# Covalent–ionic curve crossing and resonance splitting

A lithium atom and a fluorine atom can hold two bonding electrons with one on each atom, which is the *covalent structure*, or with both on fluorine, which is the *ionic structure* Li⁺F⁻. The energy of each structure depends on the distance $R$ between the nuclei. We derive the distance at which the two energies are equal, the splitting of the energy levels at that distance, and the composition of the wave function there and on either side.

## 1. Premises and conventions

We use SI units, with $e>0$ the elementary charge, and abbreviate

$$k=\frac{e^2}{4\pi\varepsilon_0}.$$

Its value is 14.40 eV Å. The ionisation energy IP is the energy needed to remove an electron from the donor atom, Li. The electron affinity EA is the energy released when the acceptor atom, F, binds an extra electron. The model rests on six premises.

1. **Fixed nuclei.** The molecule is isolated, and the electronic problem is solved at each fixed $R$ (the Born–Oppenheimer approximation).
2. **Two active electrons.** Two electrons occupy a real, normalised orbital $a$ on the donor and a real, normalised orbital $b$ on the acceptor. For LiF these are the Li 2s orbital and the F 2p orbital along the bond. The other electrons form a frozen core. The Hamiltonian $\hat H$ of the active pair is real, Hermitian and independent of spin, and it includes the core energy and the nuclear repulsion.
3. **Two structures.** The wave function is a linear combination of one covalent and one ionic structure, both with total spin zero.
4. **Flat covalent curve.** The energy of the covalent structure equals that of the separated neutral atoms, $E_{\mathrm{cov}}$, at every $R$.
5. **Point-charge ionic curve.** The energy of the ionic structure is that of the separated ions plus the Coulomb energy of two point charges $+e$ and $-e$ in vacuum.
6. **Neutral atoms lie lower at large distance.** The difference $\Delta=\mathrm{IP}-\mathrm{EA}$ is positive.

The energy of a single structure, as a function of $R$, is called a *diabatic* curve. The energy of a stationary combination of the structures is called an *adiabatic* curve. The separation of the two adiabatic curves is the *gap*.

## 2. The two structures and their overlap

The orbitals sit on different atoms and need not be orthogonal. Their overlap is

$$s=\int a(\mathbf r)\,b(\mathbf r)\,d^3r .$$

The sign of an orbital is free, and we choose it so that $s\ge 0$. The orbitals are normalised and linearly independent, so the Cauchy–Schwarz inequality gives $s<1$.

The spin-zero (singlet) function of two electrons changes sign when the electrons are exchanged. The Pauli principle then requires a spatial factor that is symmetric under exchange. Since $\hat H$ does not act on spin, the normalised spin function contributes a factor of one to every matrix element, and we leave it out.

Label the electrons 1 and 2. The symmetric function with one electron in each orbital is $a(1)b(2)+b(1)a(2)$. Its square integrates to $2+2s^2$: each of the two direct terms gives 1, and each of the two cross terms gives $s^2$. The function with both electrons in $b$ is already symmetric and normalised. The normalised covalent and ionic structures are therefore

$$\Phi_1=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+s^2)}},\qquad \Phi_2=b(1)b(2). \tag{1}$$

Brackets $\langle\,\cdot\,|\,\cdot\,\rangle$ denote integration over the coordinates of both electrons. Each term in the numerator of $\Phi_1$ has overlap $s$ with $\Phi_2$, so the overlap of the structures is

$$S=\langle\Phi_1|\Phi_2\rangle=s\sqrt{\frac{2}{1+s^2}},\qquad 1-S^2=\frac{1-s^2}{1+s^2}. \tag{2}$$

It follows that $0\le S<1$, which allows us to divide by $1-S^2$ below.

The Hamiltonian matrix elements are $H_{ij}=\langle\Phi_i|\hat H|\Phi_j\rangle$. The diagonal elements $H_{11}$ and $H_{22}$ are the diabatic energies. By premise 2 the off-diagonal elements are real and equal, $H_{12}=H_{21}$.

## 3. Where the diabatic curves cross

Premise 4 gives $H_{11}=E_{\mathrm{cov}}$. To obtain $H_{22}$, start from the separated neutral atoms and build the ion pair in three steps.

- Remove an electron from the donor. The energy rises by IP.
- Attach that electron to the acceptor. The energy falls by EA.
- Bring the ions from infinity to the distance $R$. They attract each other with a force $k/r^2$ at distance $r$, so the energy changes by $-\int_R^\infty k\,r^{-2}\,dr=-k/R$.

Adding the three contributions gives

$$H_{11}=E_{\mathrm{cov}},\qquad H_{22}=E_{\mathrm{cov}}+\Delta-\frac{k}{R}. \tag{3}$$

Define the *detuning* as the ionic energy minus the covalent energy:

$$\delta(R)=H_{22}-H_{11}=\Delta-\frac{k}{R}. \tag{4}$$

Its derivative $k/R^2$ is positive, so $\delta$ rises steadily from $-\infty$ at small $R$ to $\Delta$ at large $R$. With $\Delta>0$ it passes through zero once, at the crossing distance

$$\boxed{R_c=\frac{k}{\Delta}=\frac{e^2}{4\pi\varepsilon_0\,(\mathrm{IP}-\mathrm{EA})}} \tag{5}$$

In practical units, $R_c$ is 14.40 eV Å divided by $\mathrm{IP}-\mathrm{EA}$. At this distance the Coulomb attraction repays the cost of transferring the electron. The ionic structure is the lower one for $R<R_c$, and the covalent structure is the lower one for $R>R_c$.

The slope of the detuning at the crossing is

$$f=\left.\frac{d\delta}{dR}\right|_{R_c}=\frac{k}{R_c^2}=\frac{\Delta^2}{k}. \tag{6}$$

## 4. The secular equations

By premise 3 the wave function is $\Psi=c_1\Phi_1+c_2\Phi_2$. All matrix elements are real, so we can take the coefficients real. The expectation value of the energy is

$$E=\frac{c_1^2H_{11}+2c_1c_2H_{12}+c_2^2H_{22}}{c_1^2+2c_1c_2S+c_2^2}. \tag{7}$$

The Rayleigh–Ritz variational principle selects the coefficients that make $E$ stationary. Multiply equation (7) by its denominator, differentiate with respect to $c_1$ and to $c_2$ in turn, and set $\partial E/\partial c_1=\partial E/\partial c_2=0$. After division by 2, the results are the secular equations

$$\begin{aligned}(H_{11}-E)\,c_1+(H_{12}-ES)\,c_2&=0,\\ (H_{12}-ES)\,c_1+(H_{22}-E)\,c_2&=0.\end{aligned} \tag{8}$$

Before solving them, consider a change of the energy zero. Adding a constant $C$ to $\hat H$ adds $C$ to $H_{11}$, $H_{22}$ and $E$, but it adds $CS$ to $H_{12}$. When $S\ne0$, the value of $H_{12}$ thus depends on where the zero is placed, and it cannot by itself measure the coupling of the structures. We therefore introduce

$$\bar E=\frac{H_{11}+H_{22}}{2},\qquad \beta=H_{12}-S\bar E,\qquad \epsilon=E-\bar E. \tag{9}$$

The shift adds $CS$ to both $H_{12}$ and $S\bar E$, so the *reduced coupling* $\beta$ is unchanged. The relative energy $\epsilon$ and the detuning $\delta$ are differences of energies and are unchanged too.

Substituting $H_{11}-E=-\delta/2-\epsilon$, $H_{22}-E=\delta/2-\epsilon$ and $H_{12}-ES=\beta-\epsilon S$ into equations (8) gives

$$\begin{aligned}-\left(\tfrac{\delta}{2}+\epsilon\right)c_1+(\beta-\epsilon S)\,c_2&=0,\\ (\beta-\epsilon S)\,c_1+\left(\tfrac{\delta}{2}-\epsilon\right)c_2&=0.\end{aligned} \tag{10}$$

## 5. The adiabatic curves

A nonzero solution of equations (10) requires a vanishing determinant, $\epsilon^2-\delta^2/4-(\beta-\epsilon S)^2=0$. Expanding the square gives the quadratic equation

$$(1-S^2)\,\epsilon^2+2\beta S\,\epsilon-\left(\beta^2+\frac{\delta^2}{4}\right)=0. \tag{11}$$

Its discriminant simplifies because the terms in $\beta^2S^2$ cancel:

$$4\beta^2S^2+(1-S^2)(4\beta^2+\delta^2)=4\beta^2+(1-S^2)\,\delta^2 .$$

The lower and upper adiabatic energies are therefore

$$E_L=E_0-\frac G2,\qquad E_U=E_0+\frac G2,\qquad E_0=\bar E-\frac{\beta S}{1-S^2}, \tag{12}$$

where $E_0$ is their midpoint and the gap is

$$G=\frac{\sqrt{4\beta^2+(1-S^2)\,\delta^2}}{1-S^2}. \tag{13}$$

Both terms under the root are non-negative, so the gap closes when $\delta$ and $\beta$ vanish together and stays open otherwise. The detuning has its single zero at $R_c$. If $\beta$ is nonzero there, the adiabatic curves do not meet at any distance, although the diabatic curves cross. This is an *avoided crossing*. From here on we take $\beta(R_c)\ne0$.

## 6. The result at the crossing

### The splitting

A subscript $c$ marks a value at $R_c$. There $\delta=0$ and $\bar E=H_{11}=H_{22}$, so that $\beta_c=H_{12}-S_cH_{11}$. Equation (13) becomes

$$\boxed{G_c=\frac{2\,|H_{12}-S_cH_{11}|}{1-S_c^2}} \tag{14}$$

with all matrix elements evaluated at $R_c$. This gap is the *resonance splitting*. It is independent of the energy zero, because $\beta_c$ and $S_c$ are. For orthogonal structures, $S_c=0$, it reduces to $2|H_{12}|$.

### The coefficients

Multiply the first of equations (10) by $c_1$ and the second by $c_2$, and subtract. The terms in $c_1c_2$ cancel, leaving

$$\epsilon\,(c_2^2-c_1^2)=\frac{\delta}{2}\,(c_1^2+c_2^2). \tag{15}$$

At the crossing the right side is zero. The factor $\epsilon$ is not zero, because $\epsilon=0$ in equation (11) would require $\beta_c=0$. Hence, in both adiabatic states,

$$\boxed{|c_1|=|c_2|\quad\text{at }R=R_c} \tag{16}$$

Conversely, equal magnitudes make the left side of equation (15) vanish and force $\delta=0$. Equal mixing therefore identifies the crossing distance, whatever the size of the overlap or of the nonzero coupling.

The statement refers to the normalised structures of equation (1). If the covalent function is written without its normalising factor, its coefficient becomes $c_1/\sqrt{2(1+s^2)}$, and the two coefficients differ in magnitude for the same physical state.

### The two states

Equation (16) leaves two possibilities, $c_2=c_1$ and $c_2=-c_1$. The function $\Phi_1\pm\Phi_2$ has squared norm $2(1\pm S)$, so the normalised combinations are

$$\Phi_\pm=\frac{\Phi_1\pm\Phi_2}{\sqrt{2(1\pm S)}}. \tag{17}$$

Inserting their coefficients into equation (7) at $R_c$ gives

$$E_\pm=\frac{H_{11}\pm H_{12}}{1\pm S_c}=H_{11}\pm\frac{\beta_c}{1\pm S_c}. \tag{18}$$

The difference is $E_+-E_-=2\beta_c/(1-S_c^2)$, whose magnitude agrees with equation (14). The in-phase combination $\Phi_+$ is the lower state if $\beta_c<0$, and the out-of-phase combination $\Phi_-$ is the lower state if $\beta_c>0$.

For $\beta_c<0$ the displacements from the diabatic crossing energy are

$$\begin{aligned}H_{11}-E_L&=\frac{|\beta_c|}{1+S_c}=\frac{1-S_c}{2}\,G_c,\\ E_U-H_{11}&=\frac{|\beta_c|}{1-S_c}=\frac{1+S_c}{2}\,G_c.\end{aligned} \tag{19}$$

The first displacement is the *resonance energy*, the amount by which mixing lowers the energy below that of either structure alone. For $S_c>0$ it is less than half the splitting, and the upper level rises by more than the lower level falls.

## 7. Ionic weight on either side of the crossing

The normalisation of $\Psi$ reads $c_1^2+2c_1c_2S+c_2^2=1$. Because of the cross term, $c_1^2$ and $c_2^2$ do not in general add up to one. To define weights that do, we pass to an orthonormal pair of functions.

The combinations (17) are orthonormal at every $R$, since $\langle\Phi_1+\Phi_2|\Phi_1-\Phi_2\rangle=1-S+S-1=0$. Expanding their Hamiltonian matrix elements and using definitions (9) gives

$$\langle\Phi_\pm|\hat H|\Phi_\pm\rangle=\bar E\pm\frac{\beta}{1\pm S},\qquad \langle\Phi_+|\hat H|\Phi_-\rangle=-\frac{\delta}{2\sqrt{1-S^2}}.$$

Now form

$$X_1=\frac{\Phi_++\Phi_-}{\sqrt2},\qquad X_2=\frac{\Phi_+-\Phi_-}{\sqrt2}.$$

These are the symmetrically orthogonalised, or Löwdin, structures. They are orthonormal, and they reduce to $\Phi_1$ and $\Phi_2$ when $S=0$.

In this basis each diagonal element of $\hat H$ is the mean of the two diagonal elements above, which is $E_0$, plus or minus the off-diagonal element above. The new off-diagonal element is half the difference of the two diagonal elements above. The Hamiltonian matrix is thus

$$\begin{pmatrix}E_0-D/2&V\\ V&E_0+D/2\end{pmatrix},\qquad D=\frac{\delta}{\sqrt{1-S^2}},\qquad V=\frac{\beta}{1-S^2}. \tag{20}$$

Its eigenvalues differ by $G=\sqrt{D^2+4|V|^2}$, which is equation (13) again. In particular, $G_c=2|V_c|$.

Write the lower state as $d_1X_1+d_2X_2$ with $d_1^2+d_2^2=1$. We define its *ionic weight* as $w=d_2^2$. For the eigenvalue $E_0-G/2$, the matrix (20) gives

$$\frac{G-D}{2}\,d_1+V d_2=0,\qquad V d_1+\frac{G+D}{2}\,d_2=0 .$$

Multiplying the first equation by $d_1$ and the second by $d_2$ and subtracting yields $(G-D)\,d_1^2=(G+D)\,d_2^2$. With $d_1^2=1-w$ this becomes

$$w=\frac12\left(1-\frac{D}{G}\right). \tag{21}$$

Since $D$ has the sign of $\delta$, the lower state is mainly ionic for $R<R_c$, has $w=1/2$ at $R_c$, and is mainly covalent for $R>R_c$. The upper state is orthogonal to it and has ionic weight $1-w$, so the two states exchange character across the crossing. If $S$ and $\beta$ vanish as $R\to\infty$, then $D$ and $G$ both tend to $\Delta$ and $w$ tends to zero. The lower curve then ends in neutral atoms.

## 8. Width of the crossing and the smallest gap

### Width

Let $S$ and $\beta$ be differentiable functions of $R$. When equation (21) is differentiated at $R_c$, every term containing a derivative of $S$ or $\beta$ is multiplied by $\delta$ and drops out. What remains is

$$\left.\frac{dw}{dR}\right|_{R_c}=-\frac{1}{2\ell},\qquad \ell=\frac{G_c\sqrt{1-S_c^2}}{f}. \tag{22}$$

The length $\ell$ sets the scale over which the electron changes atoms. It grows with the splitting and shrinks as the diabatic curves cross more steeply.

For a closed-form profile, define a *local model* in which $S$ and $\beta$ keep their values at $R_c$ and $\delta$ is replaced by its tangent $f\,(R-R_c)$. With $x=(R-R_c)/\ell$ we then have $D=G_c\,x$, and

$$G=G_c\sqrt{1+x^2},\qquad w=\frac12\left(1-\frac{x}{\sqrt{1+x^2}}\right). \tag{23}$$

The weight equals $9/10$ at $x=-4/3$ and $1/10$ at $x=4/3$. In the local model the change between these weights therefore takes a distance $8\ell/3$.

### Smallest gap

The coupling may itself vary through the crossing. Measure that variation by the dimensionless number

$$\eta=-\frac{\ell}{V_c}\left.\frac{dV}{dR}\right|_{R_c}, \tag{24}$$

which is positive when $|V|$ decreases with distance. Differentiating $G^2=D^2+4|V|^2$ at $R_c$, where $D=0$, gives $dG/dR=-\eta\,G_c/\ell$. For $\eta>0$ the gap is still falling at the crossing, so a smaller gap than $G_c$ occurs beyond $R_c$.

To locate it, extend the local model by keeping $D=G_c\,x$ and taking $V=V_c(1-\eta x)$. Then $G^2=G_c^2\,[x^2+(1-\eta x)^2]$. Its derivative vanishes when $x=\eta\,(1-\eta x)$, which gives

$$R_{\min}-R_c=\frac{\eta\,\ell}{1+\eta^2},\qquad G_{\min}=\frac{G_c}{\sqrt{1+\eta^2}}. \tag{25}$$

### Range of validity

The splitting (14) and the equal mixing (16) follow from premises 1 to 3 at any distance where $H_{11}=H_{22}$ and $\beta\ne0$. The crossing distance (5) and the slope (6) use premises 4 to 6 as well. Equations (23) and (25) hold within their respective local models.

## 9. Numerical illustration: a model of the LiF molecule

All four parameters in this illustration are assumed round values, so the results belong to the model. We assume an ionisation energy of 5.4 eV for the Li donor and an electron affinity of 3.4 eV for the F acceptor. For the orbital overlap and the reduced coupling we assume

$$s(R)=e^{-R/\lambda},\qquad \beta(R)=-K\,S(R), \tag{26}$$

with an assumed decay length $\lambda$ of 1.5 Å and an assumed energy scale $K$ of 1 eV. In the exponential, $e$ is the base of natural logarithms. The energy zero is the pair of separated neutral atoms, $E_{\mathrm{cov}}=0$.

**Crossing distance.** Transferring the electron at infinite separation costs $\Delta$ = 2.00 eV. Equation (5) places the crossing at $R_c$ = 7.20 Å, and equation (6) gives the slope $f$ = 0.278 eV/Å.

**Splitting.** At this distance the orbital overlap is $s_c$ = 0.00823, and equation (2) gives the structure overlap $S_c$ = 0.01164. The reduced coupling is $\beta_c$ = −11.64 meV. Equation (14) then gives the resonance splitting $G_c$ = 23.28 meV.

**States.** Since $\beta_c$ is negative, the lower state is $\Phi_+$, in which both structures have the coefficient 0.7030. In the upper state the coefficients have opposite signs and the magnitude 0.7113. By equation (19), the lower level lies 11.51 meV below the diabatic crossing energy and the upper level lies 11.78 meV above it.

The distance $R$ runs through the crossing in the figure, which shows the diabatic energies (3) and the adiabatic energies (12) for $\Delta$ = 2.00 eV, $\lambda$ = 1.5 Å and $K$ = 1 eV. The diabatic curves cross at $R_c$, where the adiabatic curves stay apart by the resonance splitting of 23.28 meV. The lower curve follows the ionic line at smaller $R$ and bends over to the covalent line at larger $R$, while the upper curve does the reverse.

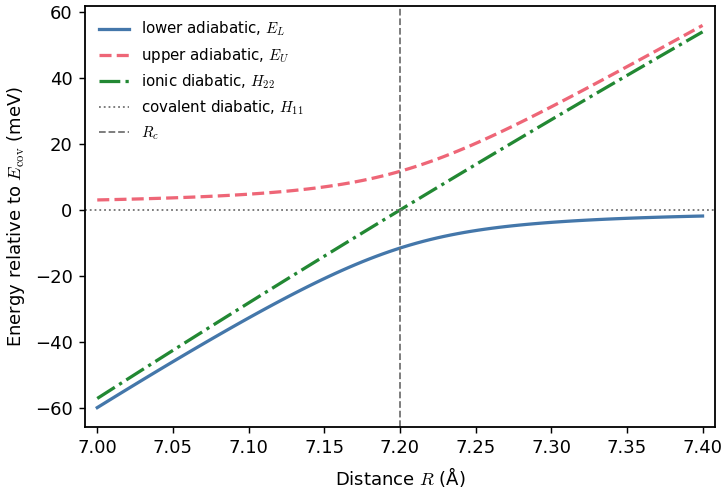

**Change of energy zero.** Place the zero at the separated ions instead, so that $H_{11}=-\Delta$. The off-diagonal element at the crossing becomes $H_{12}=\beta_c-S_c\Delta$, or −34.92 meV. The quantity $2|H_{12}|$ is now 69.84 meV, while equation (14) still gives 23.28 meV. The term $S_cH_{11}$ removes the dependence on the zero.

**Passage through the crossing.** The table returns to $E_{\mathrm{cov}}=0$. It follows from equations (4), (12), (13) and (21), with the full distance dependence of equation (26).

| $R$ (Å) | $\delta$ (meV) | $E_L$ (meV) | $E_U$ (meV) | $G$ (meV) | $w$ |
|---|---|---|---|---|---|
| 6.00 | -399.9 | -401.0 | 2.4 | 403.4 | 0.996 |
| 7.00 | -57.1 | -59.9 | 3.1 | 63.0 | 0.953 |
| 7.20 ($R_c$) | 0 | -11.5 | 11.8 | 23.3 | 0.500 |
| 7.40 | 54.1 | -1.8 | 56.1 | 57.8 | 0.032 |
| 8.00 | 200.0 | -0.2 | 200.3 | 200.5 | 0.001 |

**Width.** Equation (22) gives $\ell$ = 0.0838 Å. In the local model the ionic weight falls from $9/10$ to $1/10$ over 0.223 Å. Solving equation (21) for the same two weights with the full distance dependence gives 0.225 Å, so the two widths agree within 1 percent.

**Smallest gap.** Equations (2), (20) and (26) give $V=-\sqrt2\,K s\sqrt{1+s^2}/(1-s^2)$. Taking its logarithmic derivative, with $ds/dR=-s/\lambda$, turns equation (24) into

$$\eta=\frac{\ell}{\lambda}\left(1+\frac{s_c^2}{1+s_c^2}+\frac{2s_c^2}{1-s_c^2}\right),$$

which equals 0.0559. Equation (25) puts the smallest gap 0.0047 Å beyond the crossing, with the value 23.25 meV. In this model the smallest gap is thus less than 1 percent below the resonance splitting of 23.28 meV, which is reached at 7.20 Å, where the covalent and ionic structures enter with equal magnitude.